# Lognormal read current of a subthreshold FinFET stack

## The stack and the claim

I model the read port of an SRAM cell as two identical n-channel FinFETs in series between ground and a bit line held at $V_B>0$. Both gates sit at $V_G$, below the nominal threshold $V_T$, and I measure voltages from ground. The thermal voltage is $U=kT/q$, with $k$ Boltzmann's constant, $T$ the temperature and $q$ the elementary charge. For device $j$, with source and drain voltages $V_{S,j}$ and $V_{D,j}$, I take the weak-inversion law

$$I_j=g_j\left(e^{-V_{S,j}/U}-e^{-V_{D,j}/U}\right),\qquad g_j=I_s\exp\frac{V_G-V_T-x_j}{nU}.$$

The current scale $I_s$ and the slope factor $n$ are constants. The threshold shift $x_j$ is independent of bias, and a positive shift weakens the device.

Let device 1 connect ground to the internal node at $V_M$, and device 2 connect that node to the bit line. Both carry the same current $I$, so $I/g_1=1-e^{-V_M/U}$ and $I/g_2=e^{-V_M/U}-e^{-V_B/U}$. Adding these eliminates $V_M$:

$$I=\frac{1-e^{-V_B/U}}{1/g_1+1/g_2}.\tag{1}$$

My premise on variability is that the two devices of a cell share one shift, $x_1=x_2=x$, with zero mean and standard deviation $\sigma$ over the cells. Then

$$I=I_0\,e^{-x/(nU)}=I_0\,e^{-su},\qquad u=\frac{x}{\sigma},\qquad s=\frac{q\sigma}{nkT},\tag{2}$$

where $I_0=\tfrac12 I_s\,e^{(V_G-V_T)/(nU)}\left(1-e^{-V_B/U}\right)$ is the current of the unshifted stack.

I write $\varphi(u)=e^{-u^2/2}/\sqrt{2\pi}$ for the standard normal density and $Q(z)=\int_z^\infty\varphi(u)\,du$ for its one-sided tail. I define the $z$-sigma weak cell, $z>0$, by rank: $I_z$ is the smallest current such that at least a fraction $Q(z)$ of the cells lie at or below it. Angle brackets denote the average over cells. For Gaussian $x$ I want to show that

$$I_z=I_0\exp\left(-\frac{z\sigma q}{nkT}\right),\qquad \langle I\rangle=I_0\exp\left(\frac{\sigma^2q^2}{2n^2k^2T^2}\right).\tag{3}$$

## Route A: transform the Gaussian density

Here I take $u$ to have the density $\varphi$ from the start.

**Weak cell.** The current in (2) falls strictly as $u$ rises. A cell therefore has $I\le i$ if and only if $u\ge\ln(I_0/i)/s$, and the cumulative distribution of the current is

$$P(I\le i)=Q\left(\frac{\ln(I_0/i)}{s}\right).\tag{4}$$

Differentiating with respect to $i$, with $Q'=-\varphi$ and $\varphi$ even, gives the lognormal density

$$p(i)=\frac{1}{\sqrt{2\pi}\,s\,i}\exp\left[-\frac{\ln^2(i/I_0)}{2s^2}\right],\qquad i>0.$$

So $\ln(I/I_0)$ is normal with zero mean and standard deviation $s$, and $I_0$ is the median current. To locate the weak cell I set (4) equal to $Q(z)$. Since $Q$ is continuous and strictly decreasing, the arguments must agree: $\ln(I_0/I_z)/s=z$. This gives $I_z=I_0e^{-zs}$, the first half of (3).

**Mean.** I average (2) over $u$. Completing the square,

$$-su-\frac{u^2}{2}=\frac{s^2}{2}-\frac{(u+s)^2}{2},$$

turns the integrand into a displaced Gaussian:

$$\langle I\rangle=I_0\int_{-\infty}^{\infty}e^{-su}\varphi(u)\,du=I_0\,e^{s^2/2}\int_{-\infty}^{\infty}\varphi(u+s)\,du.\tag{5}$$

The last integral equals one, so $\langle I\rangle=I_0e^{s^2/2}$, the second half of (3). The integrand peaks at $u=-s$, on the strong side of the distribution, whereas the weak cell sits at $u=+z$.

## Route B: multiply and count discrete factors

Now I assume no density for $x$. I build the shift from $N$ independent two-state sources, each of which moves the threshold by $+\sigma/\sqrt N$ or $-\sigma/\sqrt N$ with probability $1/2$. Variances of independent terms add, so the total has zero mean and variance $\sigma^2$ for every $N$. With signs $\epsilon_l=\pm1$, the current (2) becomes a product of independent factors:

$$I=I_0\prod_{l=1}^{N}\exp\left(-\frac{s\,\epsilon_l}{\sqrt N}\right).$$

**Mean.** Each factor averages to $\cosh(s/\sqrt N)$, and the mean of a product of independent factors is the product of their means:

$$\langle I\rangle_N=I_0\cosh^N\left(\frac{s}{\sqrt N}\right).\tag{6}$$

To take the limit I bound $\ln\cosh y$ for $y\ge0$. Its derivative is $\tanh y$, whose own derivative is $1-\tanh^2y\le1$, so $\tanh y\le y$. Putting this back gives $1-\tanh^2y\ge1-y^2$, hence $\tanh y\ge y-y^3/3$. One more integration yields

$$\frac{y^2}{2}-\frac{y^4}{12}\le\ln\cosh y\le\frac{y^2}{2}.$$

With $y=s/\sqrt N$, multiplication by $N$ gives

$$\frac{s^2}{2}-\frac{s^4}{12N}\le\ln\frac{\langle I\rangle_N}{I_0}\le\frac{s^2}{2}.\tag{7}$$

The two bounds meet as $N\to\infty$, so $\langle I\rangle_N\to I_0e^{s^2/2}$.

**Weak cell.** If $m$ of the sources raise the threshold, the current is $I_0e^{-su_m}$ with $u_m=(2m-N)/\sqrt N$. Counting configurations gives the probability of this level,

$$P_m=2^{-N}\binom{N}{m}.$$

I put $t=u_m/\sqrt N$, so that $m=N(1+t)/2$ and $N-m=N(1-t)/2$. Stirling's formula for the three factorials gives, for large $N$ and bounded $u_m$,

$$P_m=\sqrt{\frac{2}{\pi N(1-t^2)}}\;e^{-NH(t)}\left[1+O(1/N)\right],$$

$$H(t)=\tfrac12\left[(1+t)\ln(1+t)+(1-t)\ln(1-t)\right]=\frac{t^2}{2}+\frac{t^4}{12}+O(t^6).$$

Thus $NH=u_m^2/2+O(1/N)$ and $1-t^2=1+O(1/N)$. Uniformly on any bounded interval of $u_m$,

$$P_m=\frac{2}{\sqrt N}\,\varphi(u_m)\left[1+O(1/N)\right].$$

The prefactor $2/\sqrt N$ is the spacing of the $u_m$. The sum of $P_m$ over $0<u_m<z$ is therefore a Riemann sum and tends to $\int_0^z\varphi(u)\,du$. The symmetry $P_m=P_{N-m}$, together with the vanishing weight of any single level, makes the probability of $u_m>0$ tend to $1/2$. Subtracting, I find the fraction of cells at or below $I_0e^{-zs}$:

$$F_N(z)=\sum_{u_m\ge z}P_m\;\longrightarrow\;\frac12-\int_0^z\varphi(u)\,du=Q(z).\tag{8}$$

For any $\eta$ with $0<\eta<z$, the limits $Q(z+\eta)$ and $Q(z-\eta)$ lie on opposite sides of $Q(z)$. For large enough $N$ the current of rank $Q(z)$ is then trapped between $I_0e^{-(z+\eta)s}$ and $I_0e^{-(z-\eta)s}$. Letting $\eta\to0$ gives $I_z\to I_0e^{-zs}$.

**The two limits describe one population.** Equation (8) and its mirror image show that $x$ converges in distribution to a Gaussian of spread $\sigma$. Replacing $s$ by $2s$ in (6) and (7) gives $\langle I^2\rangle_N\le I_0^2e^{2s^2}$ for all $N$. A bounded second moment makes the currents uniformly integrable, so the limit of the means is the mean of the limiting distribution. Both halves of (3) follow.

## A model stack at 358 K

I assume a slope factor $n$ = 1.15, a spread $\sigma$ = 25 mV and a median current $I_0$ = 10 nA, so the following numbers belong to this model. At 358 K the thermal voltage is 30.9 mV, $nU$ is 35.5 mV, and $s$ = 0.705.

For $z$ = 6, the rank $Q(z)$ is 9.87 × 10⁻¹⁰ and the weak cell reads 0.146 nA. The mean current is 12.8 nA. Their ratio,

$$\frac{\langle I\rangle}{I_z}=\exp\left(zs+\frac{s^2}{2}\right),$$

is 87.9. Setting $i=\langle I\rangle$ in (4) shows that a fraction $Q(-s/2)$ of the cells, here 63.8 percent, read below the mean.

The spread $\sigma$ is varied in the plot, which shows the mean and the weak-cell currents of (3) for $z=3$ and $z$ = 6, at fixed $T$ = 358 K, $n$ = 1.15 and $I_0$ = 10 nA. On the logarithmic axis the weak cells fall along straight lines, $\ln(I_z/I_0)=-zs$, while the mean curves slowly upward from the median, $\ln(\langle I\rangle/I_0)=s^2/2$. Over this range a wider spread raises the mean a little and lowers the weak-cell current by a much larger factor.

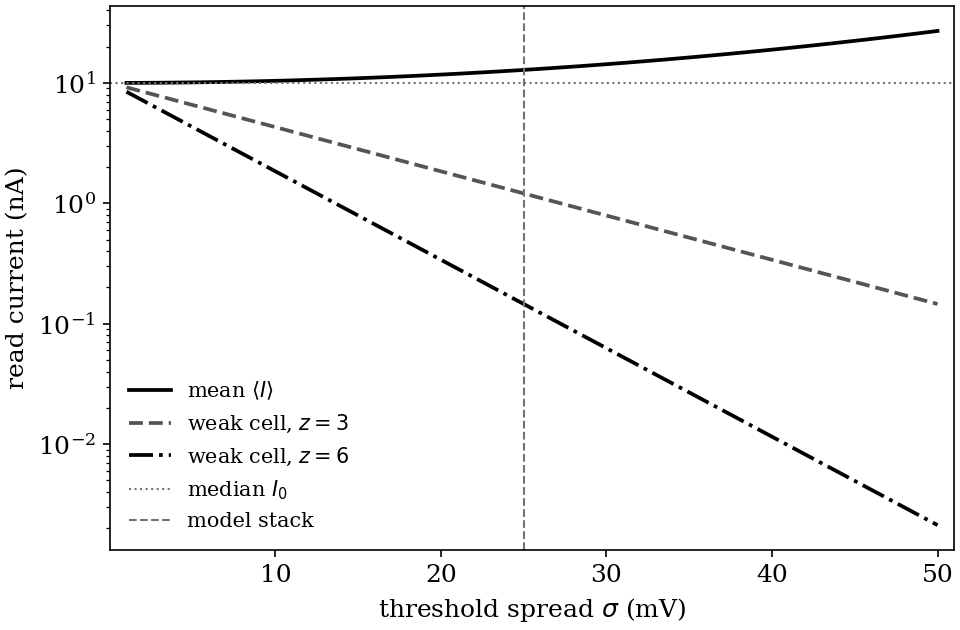

## What each route assumes

**Both routes** use (2): the weak-inversion law, a fixed bit-line voltage, the same $I_s$, $n$ and $T$ in every cell, and one shift per stack. To see what the last premise does, I keep two shifts in (1) and write $\bar x=(x_1+x_2)/2$ and $d=(x_1-x_2)/2$:

$$I=\frac{I_0\,e^{-\bar x/(nU)}}{\cosh\left[d/(nU)\right]}.$$

The denominator is at least one, so mismatch within a stack lowers the current at given $\bar x$. If $\bar x$ is Gaussian with zero mean and spread $\sigma$, both expressions in (3) become upper bounds.

**Route A** takes the Gaussian as a premise and needs no account of its origin. Its weak-cell step uses three facts: the current decreases with $x$, the probability of $x\ge z\sigma$ is $Q(z)$, and (2) holds at $x=z\sigma$.

Its mean uses the Gaussian and the exponential on the whole axis. That includes $x<-\Delta$, with $\Delta=V_T-V_G$, where the shifted threshold lies below the gate voltage. Integrating the displaced Gaussian in (5) over this range shows that it supplies a share $Q(\Delta/\sigma-s)$ of the mean. For an assumed $\Delta$ = 120 mV the share is 2.1 × 10⁻⁵. If I replace the current in that range by any value between zero and (2), the mean falls by at most this fraction.

**Route B** derives the Gaussian from other premises: the sources add in the threshold, are independent, and have equal, symmetric steps. Additivity turns the current into a product, and independence gives both (6) and the binomial weights. The route needs (2) at every level $u_m$, and it takes $N\to\infty$ at fixed $\sigma$ and fixed $z$.

At finite $N$ the lowest current is $I_0e^{-s\sqrt N}$, so for $N<z^2$ no cell is as weak as the $I_z$ of (3). For larger $N$ I evaluate the sum in (8) at $z$ = 6, and the relative deficit of the mean, $D_N=1-\langle I\rangle_N/\langle I\rangle$, from (6). The assumed source counts are odd squares, which for this $z$ places the cut midway between two levels $u_m$.

| $N$ | $F_N(z)$ | $F_N(z)/Q(z)$ | $D_N$ |
|---|---|---|---|
| 49 | 3.49 × 10⁻¹¹ | 0.0354 | 4.2 × 10⁻⁴ |
| 121 | 3.57 × 10⁻¹⁰ | 0.362 | 1.7 × 10⁻⁴ |
| 225 | 5.91 × 10⁻¹⁰ | 0.599 | 9.1 × 10⁻⁵ |
| 441 | 7.66 × 10⁻¹⁰ | 0.777 | 4.7 × 10⁻⁵ |

With 121 sources the mean is within one part in a thousand of (3), while the fraction of cells at or below $I_0e^{-zs}$ is less than half of $Q(z)$. Agreement of the mean with (3) at that level therefore does not establish the weak-cell formula, which needs the Gaussian tail probability at $z\sigma$, taken as a premise in Route A and obtained from the limit in Route B.